Appendix: Drain current of a partly depleted junctionless double-gate transistor

A.1 Geometry, signs and premises

An n-type silicon fin of thickness t lies between two gates at the same voltage V_G. Each gate has length L and width W, where W is the height of the fin, and couples to the silicon through an insulator of capacitance C_ox per unit area. The coordinate y runs along the fin from the source (y = 0) to the drain (y = L). The coordinate z runs into the fin from one silicon–insulator interface (z = 0), so the midplane is at z = t/2. Voltages are measured from the source, and the drain is at V_D ≥ 0. The elementary charge q is positive, ε_s is the permittivity of silicon (the relative value times ε₀), and the drain current I is counted positive when it enters the device at the drain.

The derivation uses these premises.

(a) The donor density N is uniform and all donors are ionised. The source, the fin and the drain are all n-type, and the voltage drops outside the gated length are zero.

(b) Each cross-section consists of two depleted layers of depth x, one at each gate, and a neutral core of thickness t − 2x. The depleted layers contain no mobile charge. The core has electron density N. The two depths are equal because the two gates, their insulators and their voltages are equal.

(c) The potential varies slowly along y, so that Poisson's equation at each y contains the second derivative in z alone.

(d) The electron mobility μ is constant.

(e) The current is steady, no carriers are generated or recombine, and no current crosses the insulators.

(f) Any charge at the interfaces is fixed. Its effect and that of the gate work function are contained in the flat-band voltage V_FB, defined as the gate voltage at which x = 0 where the core potential is zero.

Let V(y) be the potential of the neutral core, with V(0) = 0 and V(L) = V_D. The depletion depth depends on y through V(y), and its end values are x_S = x(0) and x_D = x(L).

A.2 Depletion depth and core potential

In the depleted layer 0 < z < x the charge density is +qN, and Poisson's equation for the potential φ reads

d²φ/dz² = −qN/ε_s.   (A1)

At z = x the layer meets the neutral core, where φ = V and dφ/dz = 0. Integrating (A1) once from z = x gives dφ/dz = (qN/ε_s)(x − z). A second integration gives

φ(z) = V − (qN/(2ε_s))(x − z)².   (A2)

The surface potential is therefore

φ_s = φ(0) = V − qN x²/(2ε_s).   (A3)

The silicon under one gate holds the charge +qN x per unit area. By Gauss's law, the charge on that gate differs from its flat-band value by −qN x per unit area. The voltage across the insulator differs from its flat-band value by V_G − V_FB − φ_s. The capacitance relates the two changes:

C_ox (V_G − V_FB − φ_s) = −qN x.   (A4)

Substituting (A3) into (A4) and solving for V gives

V = V_G − V_FB + qN [x²/(2ε_s) + x/C_ox].   (A5)

Multiplied by qN, the first term in the bracket is the potential drop in the silicon, and the second is the size of the change in the insulator voltage from its flat-band value. Differentiation at fixed V_G gives

dV/dx = qN [x/ε_s + 1/C_ox].   (A6)

The right side is positive for x ≥ 0, so the depletion depth grows with the core potential. Since V does not fall from source to drain when V_D ≥ 0, x_D ≥ x_S.

Equation (A5) can be inverted. Define the length λ = ε_s/C_ox and the voltage U = V − V_G + V_FB. Multiplying (A5) by 2ε_s/(qN) gives x² + 2λx = 2ε_s U/(qN). Completing the square and keeping the root with x ≥ 0 gives

x = −λ + √(λ² + 2ε_s U/(qN)),   U ≥ 0.   (A7)

The end depths x_S and x_D follow from (A7) with U_S = V_FB − V_G and U_D = V_D + V_FB − V_G.

A.3 Current through the neutral core

The electron density in the core equals N at every y, so its gradient is zero and there is no diffusion current. The field along the fin is −dV/dy, and the drift current density in the +y direction is −qμN dV/dy. The current entering at the drain flows in the −y direction. The conducting cross-section is W(t − 2x), hence

I = qμN W (t − 2x) dV/dy.   (A8)

By premise (e), I does not depend on y. Integrating (A8) over the gate length gives

I L = qμN W ∫ (t − 2x) dV,   V from 0 to V_D.   (A9)

With (A6) the integration variable changes from V to x:

I L = μW q²N² ∫ (t − 2x)(x/ε_s + 1/C_ox) dx,   x from x_S to x_D.   (A10)

Taking a factor 2 out of t − 2x leaves the integrand

(t/2 − x)(x/ε_s + 1/C_ox) = (t/2)(x/ε_s + 1/C_ox) − x²/ε_s − x/C_ox.   (A11)

Its antiderivative that vanishes at x = 0 is found term by term:

F(x) = (t/2)[x²/(2ε_s) + x/C_ox] − x³/(3ε_s) − x²/(2C_ox).   (A12)

The drain current is therefore

I = (2μW q²N²/L) [F(x_D) − F(x_S)],   0 ≤ x_S ≤ x_D ≤ t/2.   (A13)

Here C_ox belongs to one gate, and x is the depth of one of the two depleted layers. The factor 2 comes from writing the core thickness as 2(t/2 − x).

Integrating (A8) from the source to a general position y, and dividing by the result for the whole gate, gives the depletion profile for V_D > 0:

y/L = [F(x) − F(x_S)]/[F(x_D) − F(x_S)].   (A14)

A.4 Voltage range and pinch-off

The lower limit x_S ≥ 0 requires V_G ≤ V_FB. The core closes at the source when x_S = t/2. Setting V = 0 and x = t/2 in (A5) gives the corresponding gate voltage

V_T = V_FB − qN [t²/(8ε_s) + t/(2C_ox)].   (A15)

At the drain the core closes when V_D satisfies (A5) with x = t/2. Comparison with (A15) gives

V_Dsat = V_G − V_T.   (A16)

Equation (A13) thus applies for V_T < V_G ≤ V_FB and 0 ≤ V_D ≤ V_Dsat. The upper end is a limiting value. At fixed I > 0, (A8) makes dV/dy grow without bound as x approaches t/2, which conflicts with premise (c) at that point. The limiting current follows from

F(t/2) = t³/(48ε_s) + t²/(8C_ox),   (A17)

which gives

I_sat = (2μW q²N²/L) [t³/(48ε_s) + t²/(8C_ox) − F(x_S)].   (A18)

A.5 Conductances and explicit voltage form

By (A11) the derivative of F is F′(x) = (t/2 − x)(x/ε_s + 1/C_ox). At fixed V_G, x_S is constant, and (A6) gives dx_D/dV_D = 1/[qN(x_D/ε_s + 1/C_ox)]. The second factor of F′ cancels, and the output conductance is

g_D = ∂I/∂V_D = (2μW qN/L)(t/2 − x_D).   (A19)

It is the conductivity qμN times the cross-section W(t − 2x_D) of the core at the drain end, divided by L. It vanishes at pinch-off. At V_D = 0, where x_D = x_S, it becomes qμN W(t − 2x_S)/L, the conductance of a uniform bar of thickness t − 2x_S.

At fixed V_D, raising V_G lowers both end depths. Equation (A5) gives dx/dV_G = −1/[qN(x/ε_s + 1/C_ox)] at each end. The transconductance is

g_m = ∂I/∂V_G = (2μW qN/L)[(t/2 − x_S) − (t/2 − x_D)] = (2μW qN/L)(x_D − x_S).   (A20)

The current can also be written in the terminal voltages. Let s = x + λ, so that s = √(λ² + 2ε_s U/(qN)) by (A7) and dV = (qN/ε_s) s ds. Then t/2 − x = t/2 + λ − s, and (A9) becomes

I = (2μW qN/L) {(t/2 + λ)V_D − (qN/(3ε_s))(s_D³ − s_S³)}.   (A21)

The end values s_S and s_D use U_S and U_D. Equations (A13) and (A21) are the same current, integrated over x in one case and over V in the other.

A.6 Numerical illustration

Consider a silicon fin with t = 10 nm and N = 10¹⁹ cm⁻³ under gates of length L = 1000 nm. The static relative permittivity is 11.7 at 300 K (compiled value, Ioffe Institute). The remaining device parameters are assumed: fin height W = 30 nm, mobility μ = 100 cm² V⁻¹ s⁻¹ and gate capacitance C_ox = 0.02 F m⁻² per gate. The current found below is that of this model device. The bias is V_G − V_FB = −0.2 V and V_D = 0.2 V.

First, the bias range is checked. Equation (A15) gives V_T − V_FB = −0.594 V, and (A16) gives V_Dsat = 0.394 V. The chosen gate voltage lies between V_T and V_FB, and the chosen drain voltage is below V_Dsat, so (A13) applies.

Next, the depletion depths are found. The insulator length is λ = 5.18 nm. The voltages in (A7) are U_S = 0.200 V at the source and U_D = 0.400 V at the drain. They give

x_S = 2.08 nm,   x_D = 3.68 nm.

The neutral core narrows from 5.84 nm at the source to 2.63 nm at the drain.

Equation (A12) then gives

F(x_S) = 4.87 × 10⁻¹⁶ m⁴ F⁻¹,   F(x_D) = 7.48 × 10⁻¹⁶ m⁴ F⁻¹.

With qN = 1.60 × 10⁶ C m⁻³ and 2μW qN/L = 961 S m⁻¹, the product of these two factors and F(x_D) − F(x_S) is the drain current:

I = 402 nA.

The core thickness falls along the channel, so (A9) bounds the current by the currents of two uniform bars at the same V_D. A bar with the drain-end thickness carries 253 nA, and one with the source-end thickness carries 562 nA. The result lies between them. At this bias (A19) and (A20) give g_D = 1.27 × 10⁻⁶ S and g_m = 1.54 × 10⁻⁶ S.

The drain current from (A13) is compared with the currents of the two uniform bars as V_D varies, at V_G − V_FB = −0.2 V and with the other parameters as above. All three agree at small V_D, where the core has nearly the same thickness at both ends. Towards V_Dsat the drain current levels off, while the source-end bar continues its linear rise and the current of the drain-end bar passes through a maximum and falls towards zero.

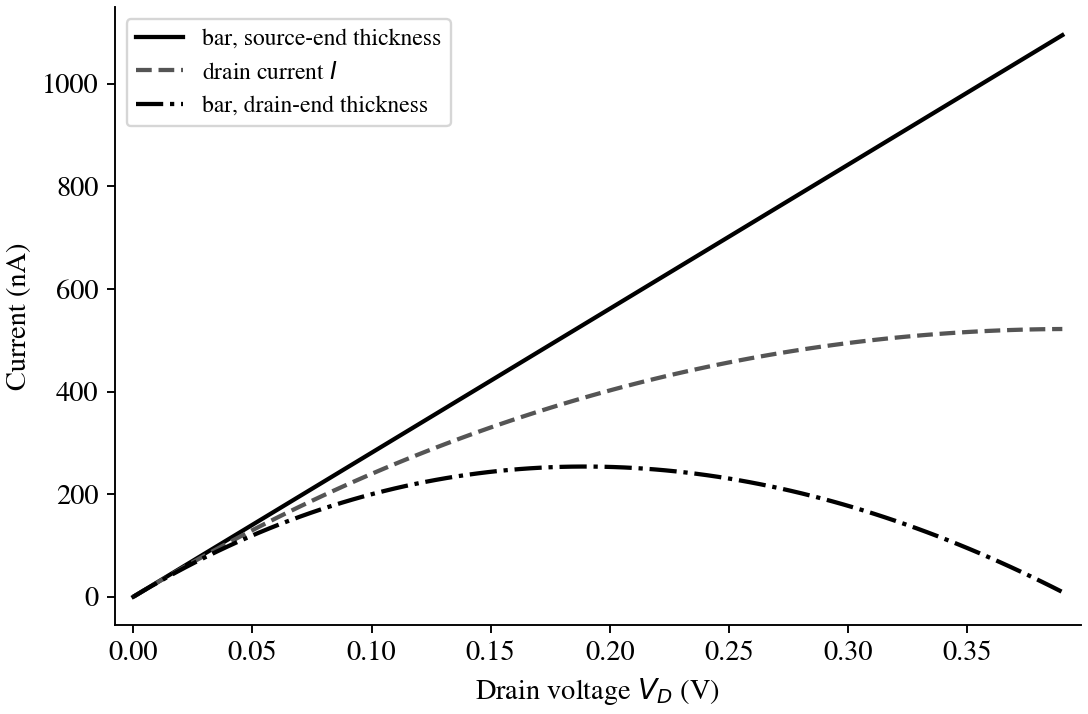

